\section*{Site loss by chain closure in polyurea growth: an inverse problem}

\subsection*{Problem}
A polyurea film grows by molecular layer deposition. Each cycle is a pulse of ethylenediamine followed by a pulse of diisocyanate. The thicknesses $h_i$ after $N_i$ cycles, made up for this exercise, have independent errors of standard deviation $\sigma=0.02$~nm.

\begin{center}
\begin{tabular}{cccc}
$i$ & 1 & 2 & 3\\ \hline
$N_i$ & 20 & 100 & 400\\
$h_i$ (nm) & 1.29 & 2.81 & 4.39
\end{tabular}
\end{center}

Assumed model parameters: repeat-unit volume $v=0.3$~nm$^3$, reach of the short diamine linker $L=0.4$~nm. From the first two readings find the initial density of live chain ends and the closure efficiency, with errors. Test the loss law on the third.

\subsection*{Premises}
\begin{enumerate}
\item Live ends have areal density $s$, equal to $s_n$ after $n$ cycles. No new ends form.
\item A diamine either caps one isocyanate end, which stays live, or bridges two ends at most $L$ apart, which both die.
\item The ends lie in a plane and remix continually, so their positions remain Poisson distributed.
\item A progress variable $\tau$ runs from 0 to 1 during the diamine pulse. Each pair of live ends within reach closes independently at rate $q$ per unit $\tau$. This defines the closure efficiency $q$.
\item Both pulses saturate: each end that survives a cycle gains one repeat unit. The film is compact, bridges are assigned no volume, and the thickness starts at zero.
\end{enumerate}

\subsection*{Forward problem}
An end has on average $\pi L^2s$ partners within reach. The probability of having at least one is $1-\exp(-\pi L^2s)$, or $\pi L^2s$ to first order for sparse ends. Counting each pair once gives $\frac12\pi L^2s^2$ pairs per unit area. Each closure removes two ends, so
\begin{equation}
\frac{ds}{d\tau}=-As^2,\qquad A=q\pi L^2 .
\end{equation}
Integration over one pulse gives $1/s_n=1/s_{n-1}+A$. Hence
\begin{equation}
s_n=\frac{s_0}{1+bn},\qquad b=q\pi L^2s_0 .
\end{equation}
Cycle $n$ adds the thickness $vs_n$, which approaches $v/(An)$ for $bn\gg1$. With $g_0=vs_0$ and the digamma function $\psi$, which obeys $\psi(z+1)-\psi(z)=1/z$,
\begin{equation}\label{eq:h}
h(N)=g_0F(N),\qquad
F(N)=\sum_{n=1}^{N}\frac{1}{1+bn}
=\frac{\psi(N+1+1/b)-\psi(1+1/b)}{b}.
\end{equation}
Since $\psi(z)-\ln z\to0$ for large $z$, the thickness rises logarithmically:
\begin{equation}\label{eq:log}
h(N)\simeq\frac{v}{A}\left[\ln N-\psi(1+1/b)\right],\qquad N\gg1+1/b .
\end{equation}

\subsection*{Inversion}
Write $F_i=F(N_i)$ and define the sensitivities
\begin{equation}
e_i=-\frac{\partial\ln F_i}{\partial\ln b}
=\frac{1}{F_i}\sum_{n=1}^{N_i}\frac{bn}{(1+bn)^2}
=1-\frac{\psi'(1+1/b)-\psi'(N_i+1+1/b)}{b^2F_i}.
\end{equation}
Each $e_i$ is a mean of $bn/(1+bn)$ with weights $1/(1+bn)$. The averaged quantity increases with $n$, so $D=e_2-e_1>0$.

The ratio of two readings eliminates $g_0$:
\begin{equation}\label{eq:ratio}
\frac{h_2}{h_1}=\frac{F_2}{F_1},\qquad
\frac{d\ln(F_2/F_1)}{d\ln b}=-D<0 .
\end{equation}
Thus $F_2/F_1$ falls monotonically from $N_2/N_1=5$ at $b\to0$ to the ratio of harmonic sums, 1.44, at $b\to\infty$. The observed ratio 2.18 lies between these limits, so \eqref{eq:ratio} has a unique root, $b=0.106$. Then
\begin{equation}
g_0=\frac{h_1}{F_1},\qquad s_0=\frac{g_0}{v},\qquad
A=\frac{bv}{g_0},\qquad q=\frac{A}{\pi L^2}.
\end{equation}
Thickness depends on the parameters through $g_0$ and $b$, so the data fix the combinations $vs_0$ and $qL^2/v$. Separate values of $s_0$ and $q$ rest on the assumed $v$ and $L$.

\subsection*{Propagation of errors}
Work to first order in the relative errors $\epsilon_i=\delta h_i/h_i$. From \eqref{eq:h},
\begin{equation}\label{eq:lin}
\epsilon_i=\delta\ln g_0-e_i\,\delta\ln b,\qquad i=1,2 .
\end{equation}
Solve, and use $\delta\ln A=\delta\ln b-\delta\ln g_0$ at fixed $v$:
\begin{equation}\label{eq:err}
\begin{aligned}
\delta\ln b&=\frac{\epsilon_1-\epsilon_2}{D},\\
\delta\ln g_0&=\frac{e_2\epsilon_1-e_1\epsilon_2}{D},\\
\delta\ln A&=\frac{(1-e_2)\epsilon_1-(1-e_1)\epsilon_2}{D}.
\end{aligned}
\end{equation}
For independent errors, $c_1\epsilon_1+c_2\epsilon_2$ has variance $c_1^2r_1^2+c_2^2r_2^2$, where $r_i=\sigma/h_i$. Here $e_1=0.426$, $e_2=0.641$, $D=0.215$, $r_1=1.6\,\%$ and $r_2=0.71\,\%$. The model's parameters, at fixed $v$ and $L$, are:

\begin{center}
\begin{tabular}{lcc}
quantity & value & relative standard deviation (\%)\\ \hline
$b$ & 0.106 & 7.9\\
$g_0$ (nm) & 0.124 & 4.8\\
$s_0$ (nm$^{-2}$) & 0.41 & 4.8\\
$A$ (nm$^2$) & 0.257 & 3.2\\
$q$ & 0.51 & 3.2
\end{tabular}
\end{center}

The covariance of $\ln b$ and $\ln g_0$ is $(e_2r_1^2+e_1r_2^2)/D^2$, a correlation coefficient of 0.99. Their errors partly cancel in the quotient $b/g_0$, so $A$ has a smaller relative error than either.

By \eqref{eq:err}, a common scale error $\epsilon_1=\epsilon_2=\epsilon$ leaves $b$ unchanged and shifts $\ln g_0$ by $\epsilon$ and $\ln A$ by $-\epsilon$. Errors in the assumed parameters add $\delta\ln v-2\,\delta\ln L$ to $\delta\ln q$.

\subsection*{Test on the third reading}
The prediction is $\hat h_3=g_0F_3$. Inserting \eqref{eq:err} into the right side of \eqref{eq:lin}, taken at $N_3$, gives
\begin{equation}\label{eq:pred}
\delta\ln\hat h_3=\frac{(e_2-e_3)\epsilon_1+(e_3-e_1)\epsilon_2}{D}.
\end{equation}
With $e_3=0.751$, $\hat h_3=(4.35\pm0.06)$~nm. Add $\sigma$ in quadrature to obtain the standard deviation of $h_3-\hat h_3$. The reading lies 0.7 such deviations above the prediction, consistent with algebraic loss.

A rival law removes a fixed fraction of the ends per cycle: $s_n=s_0\exp(-\lambda n)$. The geometric sum gives
\begin{equation}
h(N)=h_\infty\left[1-\exp(-\lambda N)\right].
\end{equation}
The first two readings yield $\lambda=0.0283$ and $h_\infty=2.99$~nm. Equation \eqref{eq:pred} carries over with $e_i$ replaced by $-\lambda N_i/[\exp(\lambda N_i)-1]$, also in $D$. It gives $\hat h_3=(2.99\pm0.03)$~nm. The reading lies 38 standard deviations of the difference above this value, which rejects the rival law.

The thickness curves $h(N)$ of the two laws part beyond $N=100$, although both pass through the first two readings. The rival law, with $\lambda=0.0283$, levels off at $h_\infty=2.99$~nm, while algebraic loss, with $b=0.106$ and $g_0=0.124$~nm, passes close to the third reading. It approaches the asymptote \eqref{eq:log}, a straight line on the logarithmic $N$ axis.

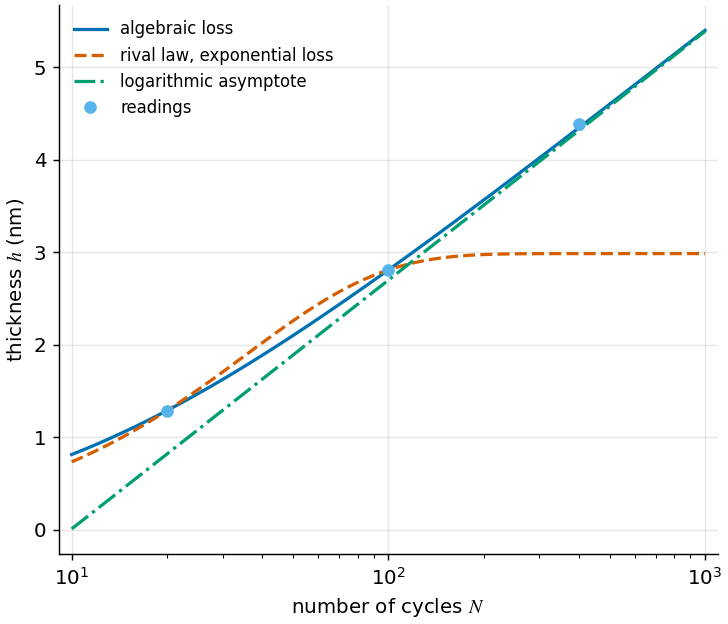

By \eqref{eq:log}, the inferred model film does not saturate: at large $N$ each doubling of the cycle count adds $(v/A)\ln2=(0.81\pm0.03)$~nm.